Adatom diffusion length before desorption

An adatom on a crystal terrace hops from site to site until it desorbs or meets a step. The problems below derive the length x_s = √(Dτ) from the rates of hopping and desorption, find what it does to the adatom density, and evaluate it for a model of Ga on GaAs(001). At each line marked "Predict", write down your answer before reading on.

Premises and conventions

• The binding sites form a square lattice of spacing a.
• An adatom hops with total rate Γ. Each of the four nearest neighbours is reached with rate Γ/4, and successive hops are independent.
• It desorbs with rate 1/τ from any site, whatever its history.
• Adatoms do not interact and form no islands.
• F is the number of atoms that arrive and adsorb on the terrace per unit area and time.
• The diffusion coefficient D is defined by ⟨r²⟩ = 4Dt for motion in two dimensions.
• The rates are Γ = ν exp(−E_diff/kT) and 1/τ = ν exp(−E_des/kT), with the same prefactor ν. Here k is the Boltzmann constant, and both barriers are measured from the binding site.

PROBLEM 1. From hops to a diffusion coefficient

An adatom starts at the origin at time zero. Switch desorption off for the moment. Find its mean-square displacement after time t, and from it D.

Predict: after N hops, does the mean-square displacement grow as N or as N²?

Solution

Write the displacement as the sum of the hop vectors, r = s₁ + s₂ + … + s_N. Its square has two kinds of terms:

r² = Σ |s_i|² + Σ_(i≠j) s_i·s_j

Each term of the first sum equals a². In the second sum the two hops are independent, and each has zero mean because the four directions are equally likely. The second sum therefore averages to zero, which leaves

⟨r²⟩ = N a² for N hops.

The growth is linear in N. The mean number of hops in time t is Γt, so

⟨r²⟩ = a² Γ t.

Comparison with ⟨r²⟩ = 4Dt gives

D = a² Γ/4.

Check this with one coordinate. The x coordinate changes by +a with rate Γ/4 and by −a with rate Γ/4. Hence ⟨x²⟩ = a² Γ t/2 = 2Dt, which is half of ⟨r²⟩, as the symmetry between x and y requires.

PROBLEM 2. How many hops fit into a lifetime?

Switch desorption on again. Find the mean time on the surface and the mean number of hops before desorption, for a terrace without steps.

Predict: will the prefactor ν appear in the mean number of hops?

Solution

The probability S(t) that the adatom is still present obeys dS/dt = −S/τ with S(0) = 1, so S = exp(−t/τ). The desorption times have the probability density exp(−t/τ)/τ, and their mean is

∫₀^∞ t exp(−t/τ) dt/τ = τ.

Now count events instead of time. The next event is a hop with probability

p = Γ/(Γ + 1/τ) = Γτ/(1 + Γτ),

and a desorption with probability 1 − p. Exactly N hops precede desorption with probability pᴺ(1 − p). Since Σ N pᴺ = p/(1 − p)², the mean number of hops is

M = p/(1 − p) = Γτ.

Insert the two rates:

M = exp[(E_des − E_diff)/kT].

The prefactor cancels because it is the same in both rates. What remains is the difference of the barriers: a higher desorption barrier gives the adatom more time, and a higher hopping barrier makes it use that time more slowly.

PROBLEM 3. The diffusion length

Combine the two results into x_s = √(Dτ). Then find the root-mean-square distance between the landing site and the desorption site.

Predict: the hop number contains (E_des − E_diff)/kT in its exponent. What will the exponent of the length contain?

Solution

With D = a²Γ/4,

x_s = √(a²Γτ/4) = (a/2)√M.

The square root halves the exponent:

x_s = (a/2) exp[(E_des − E_diff)/(2kT)].

For the distance from landing to desorption, average 4Dt over the desorption times of Problem 2:

⟨r²⟩ at desorption = ∫₀^∞ 4Dt exp(−t/τ) dt/τ = 4Dτ = 4x_s².

The root-mean-square distance is therefore 2x_s = a√M. The two lengths differ by a factor of 2, so a quoted length needs its definition beside it. Here x_s means √(Dτ) throughout.

Predict: suppose that ν were the prefactor for a hop to each single neighbour, instead of the prefactor of the total hop rate. How would x_s change?

The total rate would become Γ = 4ν exp(−E_diff/kT). Since x_s is proportional to √Γ, it would double, and the factor a/2 would become a. The factor 1/2 in the result thus belongs to the convention that ν multiplies the total rate.

Predict: with E_des > E_diff, does heating lengthen or shorten x_s?

Take the logarithm and differentiate at fixed barriers:

d(ln x_s)/dT = −(E_des − E_diff)/(2kT²).

The sign is negative, so heating shortens x_s. The hops become faster, but the lifetime shrinks by a larger factor.

PROBLEM 4. The density without steps

A terrace without steps or islands receives the uniform flux F from time zero, when it is empty. Find the adatom density n(t) and its steady value.

Predict: does the steady density depend on D?

Solution

In a uniform density, hops carry as many adatoms into any region as out of it. What changes the density is adsorption and desorption:

dn/dt = F − n/τ.

With n(0) = 0 the solution is

n(t) = Fτ[1 − exp(−t/τ)].

For t much longer than τ it approaches

n = Fτ.

D has dropped out. In this steady state the desorbing flux n/τ equals F, so every arrival is balanced by a departure and the crystal does not grow. Growth on this terrace needs a sink, which the next problem supplies.

PROBLEM 5. What the length means beside a step

Let a terrace of width w lie between two straight, parallel steps at x = −w/2 and x = +w/2. The steps are at rest, absorb each adatom that reaches them and emit none, so n = 0 at both. Find the steady density and the fraction f of the adsorbed atoms that the steps capture.

Predict: D dropped out of the steady density in Problem 4. Will it enter the density profile between the steps?

Solution

Treat the density as a smooth function of x. Diffusion adds the term D d²n/dx² to the balance of Problem 4, and in the steady state

D d²n/dx² − n/τ + F = 0.

Multiply by τ:

x_s² d²n/dx² − n + Fτ = 0.

D enters this equation through x_s, while τ enters through both x_s and Fτ. One particular solution is the constant Fτ. The part that must be added is even in x, because the terrace is symmetric, and is therefore proportional to cosh(x/x_s). The condition n(±w/2) = 0 fixes its amplitude:

n(x) = Fτ[1 − cosh(x/x_s)/cosh(w/(2x_s))].

Predict: is it easier to add up what the steps capture or what desorbs?

Either way works, and the desorbing part needs one integral. Per unit length of step, the terrace receives Fw and loses

∫ n dx/τ = F[w − 2x_s tanh(w/(2x_s))]

by desorption, with the integral taken from −w/2 to w/2. The remainder goes to the steps:

f = (2x_s/w) tanh(w/(2x_s)).

Look at the two limits. For w much smaller than x_s, tanh(u) approaches u and f approaches 1: the adatoms reach a step before they desorb. For w much larger than x_s, tanh approaches 1, and each step receives Fx_s per unit length from this terrace. That is the flux falling on a strip of width x_s. The diffusion length is thus the width of the strip from which a step effectively collects its atoms on one side.

The terrace width w, in units of x_s, is the variable against which the figure shows the captured fraction f, together with its two limits. The limits cross at w = 2x_s, where the full result lies below both, at f = 0.762. Away from the crossing, f approaches 1 on narrow terraces and 2x_s/w on wide ones.

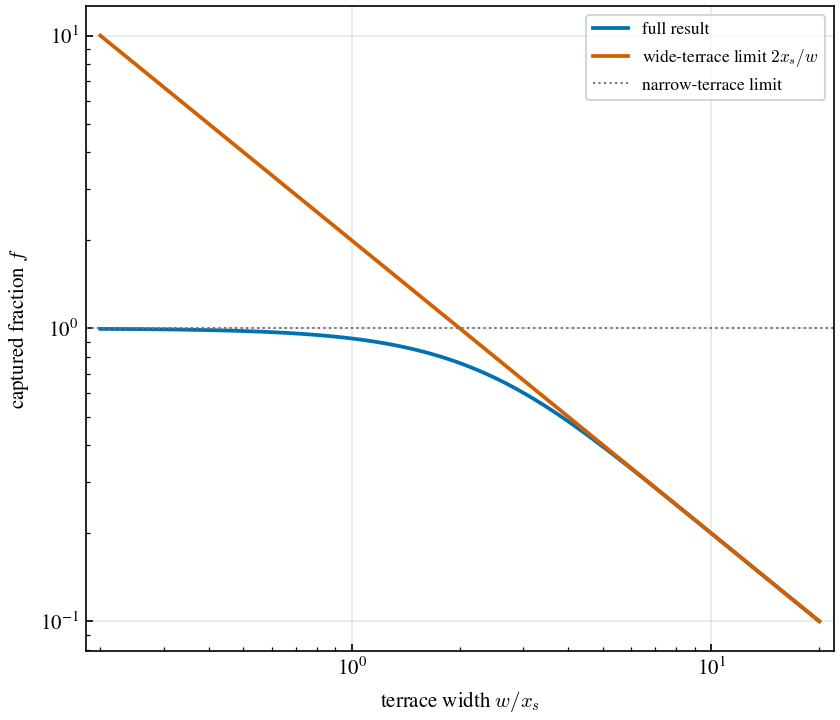

PROBLEM 6. Does the lattice change the length?

Problem 5 replaced the sites by a continuous coordinate. Repeat the decay near a single step on the lattice itself. The step is the row j = 0 with density zero, the terrace consists of the rows j = 1, 2, 3, …, and the density is the same along each row.

Predict: will the decay length on the lattice be larger or smaller than x_s?

Solution

Hops along a row cancel in the balance. Hops between rows have rate Γ/4 in each direction, so

F + (Γ/4)(n_(j+1) + n_(j−1) − 2n_j) − n_j/τ = 0.

Far from the step the density must approach Fτ. Try n_j = Fτ(1 − qʲ) with 0 < q < 1, which also vanishes at j = 0. Substitution leaves a condition on q:

(M/4)(q + 1/q − 2) = 1, with M = Γτ.

Define the lattice decay length ℓ by q = exp(−a/ℓ). Then q + 1/q − 2 = 4 sinh²(a/(2ℓ)), and the condition becomes

M sinh²(a/(2ℓ)) = 1, or ℓ = a/[2 asinh(1/√M)].

Set u = 1/√M = a/(2x_s). The ratio of the two lengths is

ℓ/x_s = u/asinh(u).

For positive u, asinh(u) is smaller than u, so ℓ is larger than x_s. The expansion asinh(u) = u − u³/6 + … gives

ℓ/x_s = 1 + 1/(6M) + …

The continuous description therefore requires many hops per lifetime, and the leading correction is one sixth of the inverse hop number.

PROBLEM 7. A model of Ga on GaAs(001) at 900 K

Represent Ga adatoms on a GaAs(001) terrace by the square-lattice model. The assumed parameters are a hop spacing a = 0.4 nm, a common prefactor ν = 10¹³ s⁻¹, a hopping barrier E_diff = 1.5 eV and a desorption barrier E_des = 2.5 eV. The results below are those of this model. The adsorbed flux is F = 10¹² cm⁻² s⁻¹.

(a) Find the diffusion length at 900 K.
(b) Find the steady density without steps or islands.
(c) Find the captured fraction for a terrace of width w = 200 nm between absorbing steps.
(d) Compare the results at 880 K and 920 K.
(e) Find how x_s responds if the barrier difference rises by 0.1 eV.

Predict: which two of the assumed parameters affect the density in part (b)?

Solution

(a) The thermal energy is kT = 0.0776 eV. The total hop rate and the lifetime are

Γ = 3.98 × 10⁴ s⁻¹
τ = 9.99 s

The mean number of hops before desorption is M = Γτ = 3.98 × 10⁵, and the diffusion coefficient is D = a²Γ/4 = 1590 nm² s⁻¹. The length follows from the barrier difference:

x_s = (a/2) exp[(E_des − E_diff)/(2kT)] = 126 nm.

The product of D and τ gives the same value through √(Dτ). The root-mean-square distance from landing to desorption is twice as large, 252 nm. By Problem 6, the lattice decay length exceeds x_s by the fraction 4.2 × 10⁻⁷, so the continuous profile may be used in part (c).

(b) The steady density is

n = Fτ = 9.99 × 10¹² cm⁻².

The two assumed parameters in it are ν and E_des, since they set τ. Multiplication by the area a² of one site gives 0.0160 adatoms per site.

(c) The ratio that enters the profile is w/(2x_s) = 0.793. The captured fraction is

f = (2x_s/w) tanh(w/(2x_s)) = 0.833.

The rest, 0.167, desorbs.

Predict: is the density in the middle of this terrace close to Fτ?

At x = 0 the profile gives n(0)/(Fτ) = 1 − 1/cosh(w/(2x_s)) = 0.249. The density there is 2.48 × 10¹² cm⁻², less than half of the value without steps. Both steps drain the middle of the terrace, because half the terrace width is smaller than x_s.

(d) Keep the barriers, the prefactor and the flux fixed, and repeat the calculation:

At 880 K: x_s = 146 nm, τ = 20.8 s, Fτ = 2.08 × 10¹³ cm⁻².
At 900 K: x_s = 126 nm, τ = 9.99 s, Fτ = 9.99 × 10¹² cm⁻².
At 920 K: x_s = 110 nm, τ = 4.96 s, Fτ = 4.96 × 10¹² cm⁻².

Both the length and the density fall on heating. The density follows τ and responds to the full barrier E_des. The length responds to half the barrier difference, so its relative change is the smaller one.

(e) A rise δ of E_des − E_diff multiplies x_s by exp[δ/(2kT)]. For δ = 0.1 eV at 900 K this factor is 1.91, and the length becomes 240 nm. If the rise comes from a lower E_diff, the density without steps stays at Fτ with the old τ. If it comes from a higher E_des, the density grows by the square of the same factor, 3.63. A length alone therefore fixes the difference of the barriers for given a and T, while the density at known F and ν fixes E_des.